QUESTION

A conditioner disc is carried by an arm that swings about a fixed pivot beside a rotating polishing pad. Find the arm speed, as a function of arm angle, that makes the disc wear the pad to the same depth at every radius of its sweep. Examine the result for an arm shorter than the distance from pivot to pad centre, and evaluate it for an arm of 250 mm on a pad of diameter 500 mm.

CONVENTIONS AND PREMISES

O is the pad centre, P the pivot and C the centre of the disc. The lengths are PO = D, PC = L and OC = r. The arm angle φ is the angle OPC, measured from the line PO, with 0 < φ < π. An outward pass takes C from radius r₁ to a larger radius r₂. Angles in formulas are in radians, and a dot denotes a time derivative.

P1. The arm is rigid, the pivot is fixed, and the motion is planar. Thus D and L are constant.

P2. The disc is small compared with r and with the length of the sweep. Its wear is assigned to the radius r of its centre.

P3. Preston's law holds for the pad surface: the local rate of depth loss is k p v, where p is the local pressure, v the local sliding speed and k a constant.

P4. The downforce F, which is the integral of p over the disc, is constant.

P5. The pad turns at constant angular velocity Ω > 0. The disc turns about its own centre at the same angular velocity and in the same sense, both measured in the fixed frame.

P6. The velocity of C due to the arm swing is left out of the sliding speed. Part (g) derives a bound on the resulting error.

P7. The depth h(r) is the wear of one pass, averaged around the circle of radius r. Uniform wear means that h has the same value for all r between r₁ and r₂.

SOLUTION

(a) Geometry of the arm

Put P at the origin and O at (D, 0). Then C is at (L cos φ, L sin φ), and

r² = (L cos φ − D)² + (L sin φ)²
   = L² cos² φ − 2DL cos φ + D² + L² sin² φ.

Since cos² φ + sin² φ = 1,

r² = D² + L² − 2DL cos φ.   (1)

On 0 < φ < π the cosine decreases, so r increases with φ. The radius runs from |D − L| to D + L, with the two ends excluded. Each radius in this range therefore belongs to one arm angle.

(b) Rate at which the disc removes pad volume

Let x be the position of a point under the disc, measured from O, and let c be the position of C. With Ω written as a vector normal to the pad, the pad material at x has velocity Ω × x. By P5 and P6 the disc material there has velocity Ω × (x − c). The difference is

Ω × x − Ω × (x − c) = Ω × c.

Its magnitude is

v = Ω r.   (2)

The position x has dropped out, so v is the same at every point under the disc. Integrating Preston's law over the disc area gives the volume removed per unit time:

dV/dt = k v ∫ p dA = k F Ω r.   (3)

The pressure distribution inside the disc does not enter, because v could be taken outside the integral.

(c) Radial speed required for uniform wear

Consider an outward pass with ṙ > 0. The time spent between r and r + dr is dr/ṙ. By (3), the volume removed in that time is

dV = k F Ω r dr/ṙ.

The same volume comes from a ring of area 2πr dr, worn to mean depth h(r):

dV = 2πr h(r) dr.

Equating the two expressions and dividing by 2πr dr gives

h(r) = k F Ω/(2π ṙ).   (4)

The factor r from the sliding speed has cancelled the factor r from the ring area. Since k, F and Ω are constant, h is independent of r if and only if ṙ is constant. Call this constant u, with u > 0. Then

ṙ = u   and   h = k F Ω/(2πu).   (5)

As a check, the total volume can be found from (3) with r = r₁ + ut. The pass lasts τ = (r₂ − r₁)/u, so

V = k F Ω ∫₀^τ (r₁ + ut) dt = k F Ω (r₂² − r₁²)/(2u).

This equals h times the swept ring area π(r₂² − r₁²), as it must.

(d) The arm-speed law

Differentiate (1) with respect to time, with D and L constant:

2r ṙ = 2DL sin φ · φ̇.

On 0 < φ < π the sine is positive, so division by it is allowed:

φ̇ = r ṙ/(DL sin φ).

Insert ṙ = u from (5):

φ̇ = u r/(DL sin φ),   with r = √(D² + L² − 2DL cos φ).   (6)

This is the required law for the outward pass. Conversely, an arm driven according to (6) has ṙ = DL sin φ · φ̇/r = u, and hence uniform wear by (4). Under the stated premises, law (6) is both necessary and sufficient.

For an inward pass ṙ = −u, and the right-hand side of (6) changes sign. The time spent in each ring is unchanged, so the inward pass removes the same depth h. If reversals take no time and k, F and Ω stay constant, N passes remove the depth Nh.

(e) The law in terms of radius and time

Equation (1) gives 2DL cos φ = D² + L² − r². Hence

4D²L² sin² φ = 4D²L² − (D² + L² − r²)².

The right-hand side is a difference of squares. Its factors are

2DL + D² + L² − r² = (D + L)² − r²,
2DL − D² − L² + r² = r² − (D − L)².

Taking the positive root and inserting it in (6) gives

φ̇ = 2u r/√{[(D + L)² − r²][r² − (D − L)²]}.   (7)

Because r = r₁ + ut, the arm angle needed at time t is

φ(t) = arccos{[D² + L² − (r₁ + ut)²]/(2DL)}.   (8)

Equation (8) is the position schedule and (6) is the corresponding speed schedule.

(f) Behaviour of a short arm, L < D

Inner limit. As φ tends to zero from above, r tends to D − L, which is positive, while sin φ tends to zero. Since φ/sin φ tends to 1, equation (6) gives

φ φ̇ → u(D − L)/(DL).   (9)

The required arm speed therefore grows without bound, as 1/φ. The reason is geometrical: at φ = 0 the arm points at the pad centre, and a swing moves the disc at right angles to the radius. A pass with bounded arm speed must start at

r₁ > D − L.

The case L = D is different. There r = 2L sin(φ/2) and sin φ = 2 sin(φ/2) cos(φ/2), so (6) reduces to

φ̇ = u/[L cos(φ/2)],

which tends to the finite value u/L as φ tends to zero.

Slowest point. Return to L < D, and let β be the angle PCO at the disc. The sine rule in triangle OPC gives D sin φ = r sin β. Equation (6) becomes

φ̇ = u/(L sin β).   (10)

Since sin β ≤ 1, the arm speed cannot fall below u/L. It reaches this value when β is a right angle. Pythagoras' theorem, with PO as hypotenuse, then gives

r* = √(D² − L²),   cos φ* = L/D,   φ̇* = u/L.   (11)

This radius lies between D − L and D + L because (D − L)² < (D − L)(D + L) < (D + L)².

To find the behaviour on either side, use the cosine rule at C:

cos β = (L² + r² − D²)/(2Lr),
d(cos β)/dr = [1 + (D² − L²)/r²]/(2L) > 0.

Thus β decreases steadily as r grows, and passes through the right angle once, at r*. Consequently sin β rises up to r* and falls beyond it. By (10), the required arm speed falls up to r* and rises beyond it.

Comparison with a constant arm speed. Let a second pass cover the same radii in the same time τ, but with constant angular speed

ω₀ = (φ₂ − φ₁)/τ.

Its radial speed is DLω₀ sin φ/r. By (4), its depth h₀(r) satisfies

h₀(r)/h = u r/(DLω₀ sin φ) = φ̇/ω₀,   (12)

where φ̇ is the uniform-wear speed (6) at the same radius. Wherever law (6) asks for an arm faster than ω₀, the constant-speed arm wears the pad too deeply, and by that same ratio.

(g) Bound on the error from the arm's own motion

With the arm swing included, the sliding velocity is Ω × c minus the velocity of C. The velocity of C has magnitude Lφ̇ on an outward pass. By the triangle inequality, the true sliding speed differs from Ωr by at most Lφ̇. Relative to Ωr, the difference is at most

δ = Lφ̇/(Ωr) = u/(ΩD sin φ),   (13)

where (6) has been used. At a given radial speed the depth is proportional to the sliding speed, so δ also bounds the relative error in h. The bound holds for either sense of swing relative to the pad's rotation.

NUMERICAL ILLUSTRATION

The given arm length is L = 250 mm and the pad diameter is 500 mm, so the pad radius is 250 mm. The remaining data are assumed parameters of a model polisher:

pivot distance D = 300 mm;
inner and outer sweep radii r₁ = 60 mm and r₂ = 220 mm;
duration of one pass τ = 16 s;
pad rotation 1 revolution per second;
downforce F = 30 N;
pad wear coefficient k = 5 × 10⁻¹¹ Pa⁻¹.

Permitted range. The disc centre cannot come closer to the pad centre than D − L = 50 mm. The chosen r₁ is larger than this, and r₂ is smaller than the pad radius. The pivot lies outside the pad because D exceeds the pad radius.

Radial speed. From (5),

u = (r₂ − r₁)/τ = 10 mm/s.

Arm angle and speed at the start. From (1),

cos φ₁ = (D² + L² − r₁²)/(2DL) = 0.9927,
φ₁ = 6.94°,   sin φ₁ = 0.1209.

Equation (6) then gives

φ̇₁ = u r₁/(DL sin φ₁) = 0.0662 rad/s = 3.79 °/s.

Full schedule. The same two steps at equal time intervals give the following values. The last entry is φ̇/ω₀, which by (12) is the relative depth that a constant-speed arm would produce. Here ω₀ = 2.44 °/s.

t = 0 s: r = 60 mm, φ = 6.94°, φ̇ = 3.79 °/s, φ̇/ω₀ = 1.55
t = 4 s: r = 100 mm, φ = 18.2°, φ̇ = 2.45 °/s, φ̇/ω₀ = 1.00
t = 8 s: r = 140 mm, φ = 27.6°, φ̇ = 2.31 °/s, φ̇/ω₀ = 0.944
t = 12 s: r = 180 mm, φ = 36.8°, φ̇ = 2.30 °/s, φ̇/ω₀ = 0.939
t = 16 s: r = 220 mm, φ = 46.1°, φ̇ = 2.33 °/s, φ̇/ω₀ = 0.955

Slowest point. From (11),

r* = 166 mm,   φ* = 33.6°,   φ̇* = u/L = 2.29 °/s.

The arm must start at 1.65 times this minimum speed. Driven at constant speed instead, it would wear the inner edge of the sweep to 1.55 times the uniform depth.

The arm speed required by law (6) is compared with the constant speed ω₀ in the figure, over the sweep from φ₁ to φ₂ with L = 250 mm, D = 300 mm and u = 10 mm/s. The required speed falls steeply from its value at the inner end, crosses ω₀ once, and then stays slightly below it, with a shallow minimum at φ*.

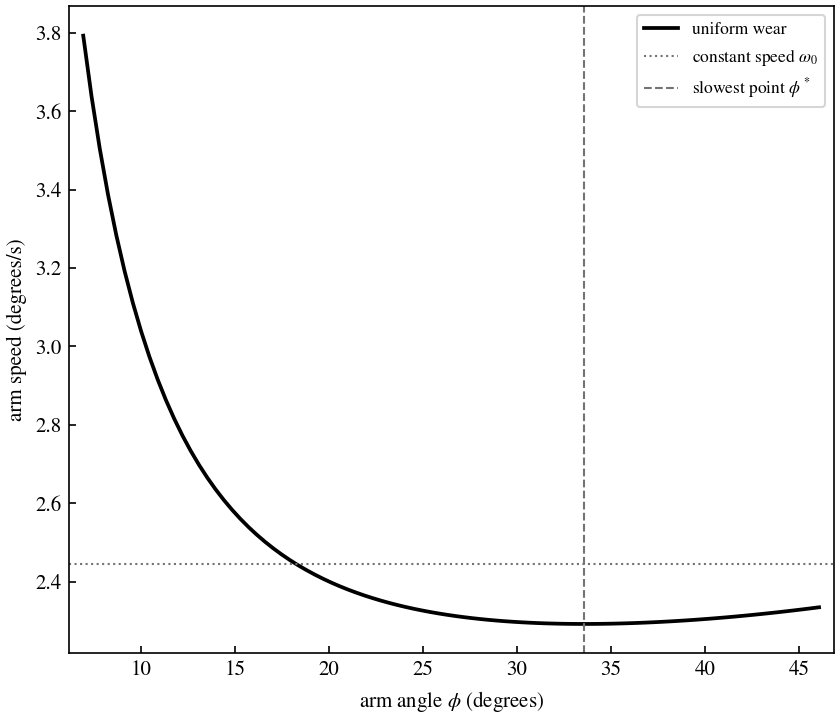

Depth. With Ω equal to 2π times the rotation frequency, (5) gives the depth removed in one pass:

h = k F Ω/(2πu) = 150 nm.

Error bound. The whole sweep lies at arm angles below π/2, where sin φ increases with φ. The bound (13) is therefore largest at φ₁:

δ₁ = u/(ΩD sin φ₁) = 4.39 %.

For this model polisher, the arm-speed law thus gives a depth of 150 nm per pass between r₁ and r₂, with an error from the omitted arm velocity of at most 4.39 % at any radius in the sweep.